\section*{Escape of a geminate pair in a gate oxide}

Radiation creates an electron and a hole in a thermal SiO$_2$ gate oxide. They come to rest a distance $r_0$ apart and then diffuse under their mutual attraction and an oxide field $F$. With what probability do they avoid recombining with each other? Two routes lead to the answer. At each \emph{Predict} prompt, cover the lines below and write down your own step first.

\subsection*{Model and conventions}

The oxide is modelled as a uniform, unbounded medium of relative permittivity $\varepsilon$ at temperature $T$, holding one pair. Let $e>0$, let $\mathbf r$ point from electron to hole, and let $\theta$ be the angle between $\mathbf r$ and the field, which lies along $+z$. Both carriers obey the Einstein relation, and $D$ is the sum of their diffusion coefficients. The mean relative velocity is then $D\mathbf w$, where $\mathbf w$ is the force on the hole divided by $k_BT$:
\begin{equation}
\mathbf w=-\frac{r_c}{r^2}\,\hat{\mathbf r}+f\,\hat{\mathbf z},\qquad
r_c=\frac{e^2}{4\pi\varepsilon\varepsilon_0k_BT},\qquad f=\frac{eF}{k_BT}.
\label{w}
\end{equation}
At separation $r_c$ the Coulomb energy has magnitude $k_BT$. The pair recombines on contact, and the contact distance is taken to zero. The target is the escape probability averaged over starting directions, to first order in $F$:
\begin{equation}
\bar P(r_0)=e^{-r_c/r_0}\left[1+\frac{eF\,r_c}{2k_BT}\right].
\label{target}
\end{equation}

\subsection*{Route 1: follow the starting point}

Let $P(\mathbf r)$ be the escape probability from separation $\mathbf r$. In a short time $\delta t$ the separation changes by a random step with mean $D\mathbf w\,\delta t$ and variance $2D\,\delta t$ along each axis.

\paragraph{Predict.} The escape probability before the step equals its average after the step. Which equation follows?

Expanding $P$ to first order in $\delta t$ gives the adjoint Smoluchowski equation
\begin{equation}
\nabla^2P+\mathbf w\cdot\nabla P=0,\qquad P\to0\ (r\to0),\qquad P\to1\ (r\to\infty).
\label{adj}
\end{equation}

\paragraph{Predict.} Which dimensionless variables suit a Coulomb centre in a uniform field?

The Coulomb part suggests $r_c/r$. Without the Coulomb part, $e^{-f(r+z)/2}/r$ solves the equation away from the origin, which suggests $f(r+z)/2$. So set
\begin{equation}
A=\frac{r_c}{r},\qquad B=\frac{f\,r(1+\cos\theta)}{2}.
\end{equation}
For $r>0$ the chain rule needs
\begin{equation}
\begin{aligned}
&|\nabla A|^2=\frac{A^2}{r^2},\quad \nabla A\cdot\nabla B=-\frac{AB}{r^2},\quad |\nabla B|^2=\frac{fB}{r},\quad \nabla^2A=0,\quad \nabla^2B=\frac fr,\\
&\mathbf w\cdot\nabla A=\frac{A^2-2AB}{r^2}+\frac{fA}{r},\qquad
\mathbf w\cdot\nabla B=-\frac{AB}{r^2}+\frac{fB}{r}.
\end{aligned}
\end{equation}
With subscripts for partial derivatives, \eqref{adj} becomes
\begin{equation}
\begin{aligned}
&\frac{A}{r^2}\left[A P_{AA}-2B P_{AB}+(A-2B)P_A-B P_B\right]\\
&\quad+\frac fr\left[B P_{BB}+(1+B)P_B+A P_A\right]=0 .
\end{aligned}
\label{split}
\end{equation}
It suffices that both brackets vanish. At $B=0$ the first one reads $P_{AA}+P_A=0$, and the boundary conditions select $P=e^{-A}$. This is the field-free result $e^{-r_c/r}$.

For $B>0$, try
\begin{equation}
P=\int_A^\infty e^{-s-B}\,\Phi(sB)\,ds,\qquad \Phi(u)=I_0(2\sqrt u),\qquad u\Phi''+\Phi'=\Phi,
\label{closed}
\end{equation}
where $I_0$ is the modified Bessel function.

\paragraph{Predict.} What are $P_A$ and $P_B$?

The lower limit gives $P_A$. For $P_B$, the Bessel equation turns the $B$-derivative of the integrand into $-\partial_s\!\left[e^{-s-B}s\,\Phi'(sB)\right]$, so that
\begin{equation}
P_A=-e^{-A-B}\Phi(AB),\qquad P_B=e^{-A-B}A\,\Phi'(AB).
\end{equation}
Put $u=AB$ and divide by $e^{-A-B}$. The first bracket of \eqref{split} is
\begin{equation}
A\Phi-u\Phi'-2B\Phi+2u\Phi'-(A-2B)\Phi-u\Phi'=0,
\end{equation}
and the second is $A\,(u\Phi''+\Phi'-\Phi)=0$.

The boundary conditions remain. The integral in \eqref{closed} taken from $0$ to $\infty$ equals 1. Since $I_0(x)\le e^x$, the integrand is at most $e^{-(\sqrt s-\sqrt B)^2}\le1$. Hence $0\le1-P\le r_c/r$, and $P\to1$ at large $r$ in every direction. As $r\to0$, $A\to\infty$ and $B\to0$, so $P\to0$. The maximum principle, applied between a small and a large sphere, rules out a second solution. Equation \eqref{closed} therefore holds at any $F$ within the model.

\paragraph{Predict.} Expand to first order in $B$. What happens to the starting distance in the correction?

Because $\Phi(u)=1+u+u^2/4+\dots$,
\begin{equation}
P=\int_A^\infty e^{-s}\left[1+(s-1)B\right]ds+O(B^2)=e^{-A}(1+AB)+O(B^2).
\end{equation}
In the product $AB=f r_c(1+\cos\theta)/2$ the distance cancels:
\begin{equation}
P(r_0,\theta)=e^{-r_c/r_0}\left[1+\frac{f r_c}{2}(1+\cos\theta)\right]+O(f^2).
\end{equation}
The average of $\cos\theta$ over the sphere is zero, which leaves \eqref{target}.

One more order shows what ``weak'' requires. The coefficient of $B^2$ is $e^{-A}A(A-2)/4$, and the average of $B^2$ is $f^2r_0^2/3$, so
\begin{equation}
\bar P=e^{-r_c/r_0}\left[1+\frac{f r_c}{2}+\frac{f^2r_c(r_c-2r_0)}{12}+O(f^3)\right].
\label{second}
\end{equation}

\subsection*{Route 2: follow the density}

Now leave the starting point alone and count pairs. Imagine many non-interacting copies of the oxide, with one pair per unit time released in total, uniformly over the sphere $r=r_0$. Let $n(\mathbf r)$ be the stationary density of separations. Its current is $-D\nabla n+D\mathbf w\,n$.

\paragraph{Predict.} What net outward current crosses a sphere outside $r_0$, and what crosses one inside?

Outside, the fraction that escapes: $\bar P$. Inside, minus the fraction that recombines: $-(1-\bar P)$. With $\bar n(r)$ the average of $n$ over directions,
\begin{equation}
4\pi r^2D\left[-\bar n'-\frac{r_c}{r^2}\bar n+f\langle n\cos\theta\rangle\right]=
\begin{cases}\bar P,& r>r_0,\\ -(1-\bar P),& r<r_0.\end{cases}
\label{flux}
\end{equation}

\paragraph{Predict.} Does the explicit field term matter at first order?

At fixed $r$ it does not. The release is isotropic, so $n$ is isotropic at $F=0$ and $\langle n\cos\theta\rangle$ is itself of order $f$. The term is of order $f^2$ and drops out. A first-order effect must enter through the condition at large $r$.

At $r\sim1/f$ the Coulomb drift is smaller than the field drift by a factor of order $f r_c$, and the release sphere shrinks to a point on this scale. To leading order the density there is that of a point source of strength $\bar P$ in a uniform drift:
\begin{equation}
n=\frac{\bar P}{4\pi D\,r}\,e^{-f r(1-\cos\theta)/2}.
\label{wake}
\end{equation}
It satisfies $\nabla^2n=f\,\partial_zn$ for $r>0$ and carries the total current $\bar P$. Its directional average, expanded for $fr\ll1$, is
\begin{equation}
\bar n=\frac{\bar P}{4\pi D}\,\frac{1-e^{-fr}}{f r^2}=\frac{\bar P}{4\pi D}\left[\frac1r-\frac f2+O(f^2r)\right].
\label{match}
\end{equation}
The constant $-f/2$ is the first-order effect: the field carries separated pairs away and lowers the density from which they could return.

\paragraph{Predict.} Which substitution makes \eqref{flux} integrable once the field term is gone?

Set $\bar n=e^{r_c/r}y$. The bracket becomes $-e^{r_c/r}y'$. Matching the outer piece to \eqref{match} in the range where $r$ is much larger than $r_c$ and $r_0$ but much smaller than $1/f$ gives
\begin{equation}
y=\frac{\bar P}{4\pi D}\left[\frac{1-e^{-r_c/r}}{r_c}-\frac f2\right],\qquad r>r_0.
\end{equation}
For $r<r_0$ the integral is $(1-\bar P)e^{-r_c/r}/(4\pi D r_c)$ plus a constant. Absorption at contact forbids a density growing as $e^{r_c/r}$, so the constant is zero:
\begin{equation}
y=\frac{1-\bar P}{4\pi D\,r_c}\,e^{-r_c/r},\qquad r<r_0.
\end{equation}

\paragraph{Predict.} What joins the two pieces?

The density is continuous at $r_0$. Multiplying by $4\pi D r_c$,
\begin{equation}
(1-\bar P)\,e^{-r_c/r_0}=\bar P\left[1-e^{-r_c/r_0}-\frac{f r_c}{2}\right].
\end{equation}
The terms in $\bar P e^{-r_c/r_0}$ cancel, and
\begin{equation}
\bar P=\frac{e^{-r_c/r_0}}{1-f r_c/2}=e^{-r_c/r_0}\left[1+\frac{f r_c}{2}\right]+O(f^2),
\end{equation}
where the result is kept to first order, the accuracy of the matching. This is \eqref{target} again.

\subsection*{Read off the slope, then try numbers}

Plotted against $F$ at weak field, $\bar P$ is a straight line. Its slope divided by its intercept is
\begin{equation}
\frac{1}{\bar P(0)}\left.\frac{d\bar P}{dF}\right|_{F\to0}=\frac{e\,r_c}{2k_BT}=\frac{e^3}{8\pi\varepsilon\varepsilon_0k_B^2T^2},
\label{ratio}
\end{equation}
which does not contain $r_0$.

Take a model oxide with assumed $\varepsilon=$ 3.9 at 300 K. Then $r_c$ is 14.3 nm, and \eqref{ratio} gives 276 nm/V. Let the field be 1000 V/cm and compare two assumed starting distances, 5 nm and 8 nm.

\paragraph{Predict.} Which columns of the table should change between the rows?

\begin{center}
\begin{tabular}{cccc}
$r_0$ (nm) & $\bar P$ at $F=0$ & $\bar P$ from \eqref{closed} & $[\bar P(F)/\bar P(0)-1]/F$ (nm/V)\\
\hline
5 & 0.05747 & 0.05907 & 277\\
8 & 0.1678 & 0.1724 & 276
\end{tabular}
\end{center}

The probabilities change with $r_0$. The last column, computed from the directional average of \eqref{closed}, agrees with \eqref{ratio} to within one per cent in both rows. The remaining difference comes from the quadratic and higher terms of \eqref{second}.

At weak field the curves for different starting distances merge into one straight line, the first-order result. Plotted is $\bar P(F)/\bar P(0)$ from the directional average of \eqref{closed}, for $r_0$ = 5 nm, 8 nm and 20 nm, with $T$ = 300 K and $\varepsilon$ = 3.9 held fixed. At stronger field the starting distance matters again: the curve for the shortest $r_0$ rises above the line, and the other two fall below it.

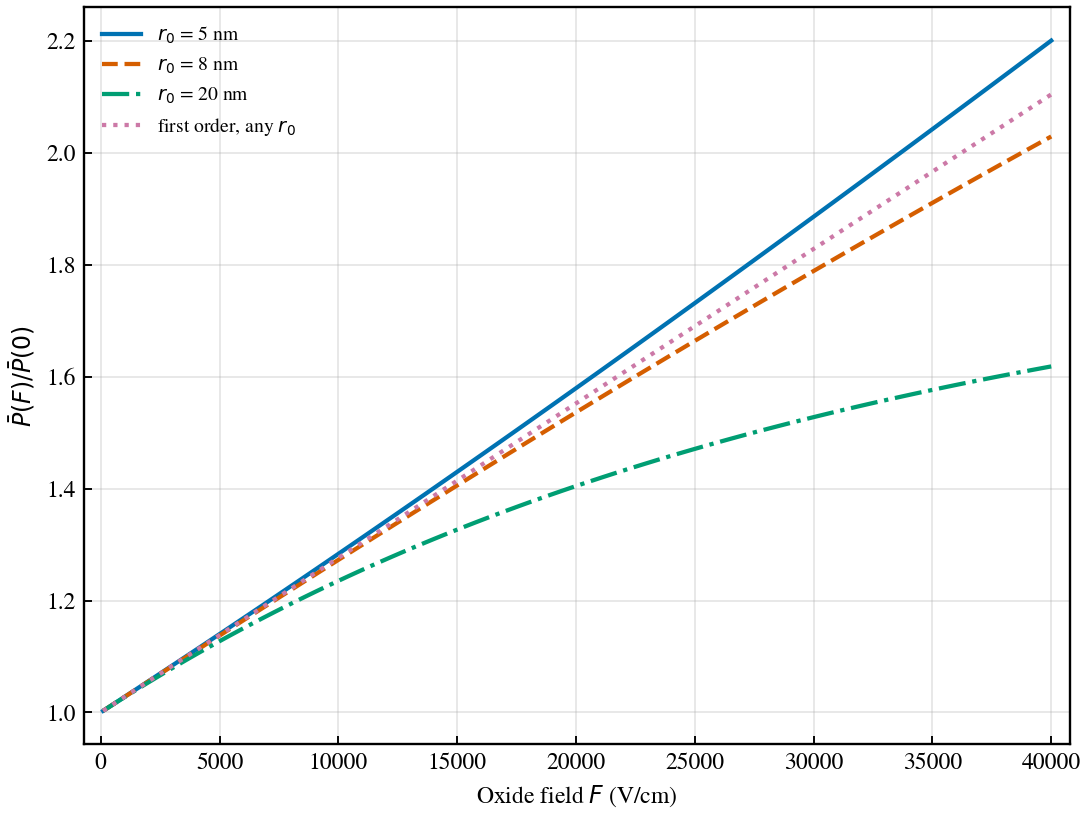

\subsection*{What each route assumes}

\paragraph{Both routes.} Continuous diffusion with uniform $D$ and $\varepsilon$, the Einstein relation, a uniform field, recombination at vanishing contact distance, no other charges and no electrodes. The average in \eqref{target} also assumes that all starting directions are equally likely.

\paragraph{Route 1.} It uses the boundary conditions in \eqref{adj} and the maximum principle. A weak field is assumed at the final expansion, and equal likelihood of directions at the final average. Before those steps the route gives $P$ for each direction and any $F$.

\paragraph{Route 2.} It assumes a stationary density and an isotropic release from the start. It also assumes $f r_c\ll1$ and $f r_0\ll1$, so that a range of $r$ exists where the near and far densities can be matched. It yields the directional average to first order, and it locates the field effect in the reduced density of separated pairs.